## Stokes–Einstein and Stokes–Einstein–Debye relations

### Premises and conventions

A molecule is represented by a rigid sphere of radius $a$ with a marked body axis, the unit vector $\hat{\mathbf u}$. The derivation rests on four premises.

1. The surrounding liquid is an unbounded, incompressible Newtonian continuum of viscosity $\eta$, at rest far from the sphere.
2. The flow is steady and free of inertia. Velocity $\mathbf u$ and pressure $p$, measured from its value at infinity, obey $\eta\nabla^2\mathbf u=\nabla p$ and $\nabla\cdot\mathbf u=0$.
3. At the surface the normal velocities of liquid and sphere agree. In addition, either the tangential velocities agree (stick) or the tangential stress vanishes (slip).
4. Position and orientation perform overdamped diffusion at temperature $T$: their probability fluxes are sums of a drift, force or torque divided by friction coefficient, and a diffusive flux. The Boltzmann distribution carries zero flux.

The friction coefficients are defined by $\mathbf F=-\zeta\mathbf v$ and $\mathbf T=-\zeta_r\boldsymbol\Omega$, where $\mathbf F$ and $\mathbf T$ are the force and torque of the liquid on a sphere with velocity $\mathbf v$ and angular velocity $\boldsymbol\Omega$.

### Translational friction

Let the sphere move with $\mathbf v=v\hat{\mathbf z}$, and let its centre be momentarily the origin. Take the trial flow

$$
\mathbf u=A\left(\frac{\hat{\mathbf z}}{r}+\frac{z\,\mathbf r}{r^3}\right)+B\left(\frac{\hat{\mathbf z}}{r^3}-\frac{3z\,\mathbf r}{r^5}\right),\qquad p=\frac{2\eta A z}{r^3}.
$$

The second bracket equals $\nabla(z/r^3)$. Since $z/r^3$ is harmonic for $r>0$, this part has zero divergence and zero Laplacian, and it needs no pressure. The first bracket equals $2\hat{\mathbf z}/r-\nabla(z/r)$. With $\nabla^2(z/r)=2\,\partial_z(1/r)=-2z/r^3$, its divergence is $2\,\partial_z(1/r)-2\,\partial_z(1/r)=0$, and its Laplacian is $2\nabla(z/r^3)$. The trial flow therefore satisfies premise 2.

In spherical coordinates with $z=r\cos\theta$,

$$
u_r=\cos\theta\left(\frac{2A}{r}-\frac{2B}{r^3}\right),\qquad
u_\theta=-\sin\theta\left(\frac{A}{r}+\frac{B}{r^3}\right).
$$

The stress components on a spherical surface are

$$
\sigma_{rr}=-p+2\eta\,\partial_r u_r=\eta\cos\theta\left(-\frac{6A}{r^2}+\frac{12B}{r^4}\right),
$$

$$
\sigma_{r\theta}=\eta\left[r\,\partial_r\!\left(\frac{u_\theta}{r}\right)+\frac1r\,\partial_\theta u_r\right]=\frac{6\eta B\sin\theta}{r^4}.
$$

The outward normal points into the liquid, so the force on the sphere is

$$
F_z=2\pi r^2\int_0^\pi(\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta)\sin\theta\,d\theta .
$$

Using $\int_0^\pi\cos^2\theta\sin\theta\,d\theta=2/3$ and $\int_0^\pi\sin^3\theta\,d\theta=4/3$,

$$
F_z=2\pi\eta\left(-4A+\frac{8B}{r^2}-\frac{8B}{r^2}\right)=-8\pi\eta A .
$$

The result is independent of $r$ and may be evaluated at $r=a$.

**Stick.** The conditions $u_r=v\cos\theta$ and $u_\theta=-v\sin\theta$ at $r=a$ read

$$
\frac{2A}{a}-\frac{2B}{a^3}=v,\qquad \frac{A}{a}+\frac{B}{a^3}=v .
$$

Adding twice the second equation to the first gives $A=3av/4$, and then $B=a^3v/4$. Hence $F_z=-6\pi\eta a v$.

**Slip.** The condition $\sigma_{r\theta}=0$ gives $B=0$, and $u_r=v\cos\theta$ gives $A=av/2$. Hence $F_z=-4\pi\eta a v$.

These solutions are unique among flows that decay as $1/r$ with stresses that decay as $1/r^2$. The difference of two solutions does no work on the sphere under either condition, and its work on a distant surface tends to zero. Its viscous dissipation therefore vanishes, so it is a rigid motion, and decay at infinity makes it zero. Both cases combine into

$$
\zeta=c\pi\eta a,\qquad c=6\ \text{(stick)},\quad c=4\ \text{(slip)}.
$$

### Rotational friction

For a sphere rotating with $\boldsymbol\Omega=\Omega\hat{\mathbf z}$ and stick, take

$$
\mathbf u=\frac{a^3}{r^3}\,\boldsymbol\Omega\times\mathbf r=a^3\,\nabla\times\frac{\boldsymbol\Omega}{r},\qquad p=0 .
$$

As a curl it has zero divergence, and since $1/r$ is harmonic for $r>0$ it has zero Laplacian. At $r=a$ it equals the surface velocity $\boldsymbol\Omega\times\mathbf r$. Its one nonzero component is $u_\varphi=\Omega a^3\sin\theta/r^2$, so

$$
\sigma_{r\varphi}\big|_{r=a}=\eta r\,\partial_r\!\left(\frac{u_\varphi}{r}\right)\bigg|_{r=a}=-3\eta\Omega\sin\theta .
$$

With lever arm $a\sin\theta$, the torque is

$$
T_z=\int_0^\pi(a\sin\theta)(-3\eta\Omega\sin\theta)\,2\pi a^2\sin\theta\,d\theta=-8\pi\eta a^3\Omega .
$$

Thus $\zeta_r=8\pi\eta a^3$ for stick. For slip, a rotating sphere has zero normal surface velocity, so $\mathbf u=0$ satisfies all conditions and $\zeta_r=0$. The rotational results below therefore use stick.

### From friction to diffusion

In a potential energy $W(\mathbf r)$, premise 4 gives the flux of the probability density $n$ as

$$
\mathbf J=-D\nabla n-\frac{n}{\zeta}\nabla W .
$$

For $n\propto e^{-W/k_BT}$ one has $\nabla n=-n\nabla W/k_BT$. Zero flux for a nonuniform $W$ then requires $D=k_BT/\zeta$, which is the Stokes–Einstein relation:

$$
D=\frac{k_BT}{c\pi\eta a}.
$$

For orientations, let $\nabla_s$ be the gradient on the unit sphere and $W(\hat{\mathbf u})$ an orienting potential. Its torque is $-\hat{\mathbf u}\times\nabla_sW$, which produces the angular velocity $\boldsymbol\omega=-\hat{\mathbf u}\times\nabla_sW/\zeta_r$. The tip of $\hat{\mathbf u}$ then drifts with velocity $\boldsymbol\omega\times\hat{\mathbf u}=-\nabla_sW/\zeta_r$, because $\nabla_sW$ is perpendicular to $\hat{\mathbf u}$. The flux of the orientational density $f$ is

$$
\mathbf J_s=-D_r\nabla_sf-\frac{f}{\zeta_r}\nabla_sW .
$$

The same zero-flux argument gives

$$
D_r=\frac{k_BT}{\zeta_r}=\frac{k_BT}{8\pi\eta a^3}.
$$

### Orientational correlation times

Without an orienting potential, conservation of probability gives $\partial_tf=D_r\nabla_s^2f$. Define

$$
C_l(t)=\langle P_l(\hat{\mathbf u}(0)\cdot\hat{\mathbf u}(t))\rangle,\qquad \tau_l=\int_0^\infty C_l(t)\,dt,\qquad l\ge1,
$$

with Legendre polynomials $P_l$. Choose $\hat{\mathbf u}(0)$ as polar axis, so that $C_l=\int P_l(\cos\theta)f\,d\Omega_s$, where $d\Omega_s$ is the element of solid angle. Two integrations by parts on the closed unit sphere leave no boundary terms. With $\nabla_s^2P_l=-l(l+1)P_l$,

$$
\frac{dC_l}{dt}=D_r\int f\,\nabla_s^2P_l\,d\Omega_s=-l(l+1)D_rC_l .
$$

Since $C_l(0)=P_l(1)=1$,

$$
C_l(t)=e^{-l(l+1)D_rt},\qquad \tau_l=\frac{1}{l(l+1)D_r}.
$$

The result does not depend on the initial direction, so the average over initial directions leaves it unchanged. With the sphere volume $V=4\pi a^3/3$, the case $l=2$ is the Stokes–Einstein–Debye relation:

$$
\tau_2=\frac{1}{6D_r}=\frac{4\pi\eta a^3}{3k_BT}=\frac{\eta V}{k_BT},\qquad \tau_1=\frac{1}{2D_r}=3\tau_2 .
$$

For stick in both motions, temperature and viscosity cancel from the product

$$
D\tau_2=\frac{k_BT}{6\pi\eta a}\,\frac{4\pi\eta a^3}{3k_BT}=\frac{2a^2}{9}.
$$

This product fixes how far the sphere travels while it reorients. Free translational diffusion, $\partial_tn=D\nabla^2n$, gives $d\langle|\Delta\mathbf r|^2\rangle/dt=D\langle\nabla^2|\Delta\mathbf r|^2\rangle=6D$. The root-mean-square displacement during $\tau_2$ is therefore $\sqrt{6D\tau_2}=2a/\sqrt3$.

### Illustration: a model of neat acetonitrile

Each molecule of the neat liquid is modelled as a sphere with stick, and its neighbours as the continuum of premise 1. The vector $\hat{\mathbf u}$ stands for the molecular axis. The temperature is 298 K. The radius $a=$ 0.22 nm and the viscosity $\eta=$ 3.5 × 10⁻⁴ Pa s are assumed parameters, so the results belong to the model.

The sphere volume is $V=$ 0.0446 nm³. The rotational diffusion coefficient is $D_r=$ 4.39 × 10¹⁰ s⁻¹, which gives

$$
\tau_2=\frac{\eta V}{k_BT}=3.79\ \text{ps},\qquad \tau_1=3\tau_2=11.4\ \text{ps}.
$$

At the time $t=\tau_2$ the second-rank correlation has fallen to $e^{-1}=$ 0.368, while the first-rank correlation is still $e^{-1/3}=$ 0.717.

Time $t$ is the horizontal axis of the plot, which shows $C_1(t)$ and $C_2(t)$ at fixed $T=$ 298 K, $a=$ 0.22 nm and $\eta=$ 3.5 × 10⁻⁴ Pa s. The second-rank correlation decays faster, and each curve crosses the level $e^{-1}$ at its own correlation time, marked by a vertical line.

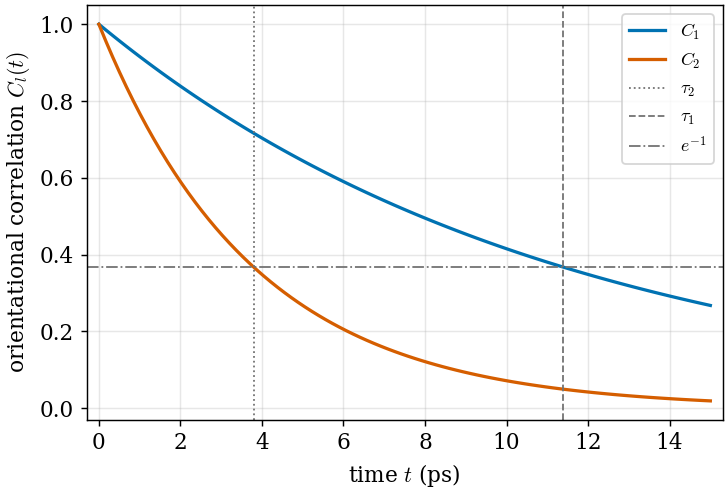

The translational diffusion coefficient is $D=$ 2.83 × 10⁻⁹ m² s⁻¹. Its product with $\tau_2$ is 0.0108 nm², equal to $2a^2/9$, and the root-mean-square displacement during $\tau_2$ is 0.254 nm.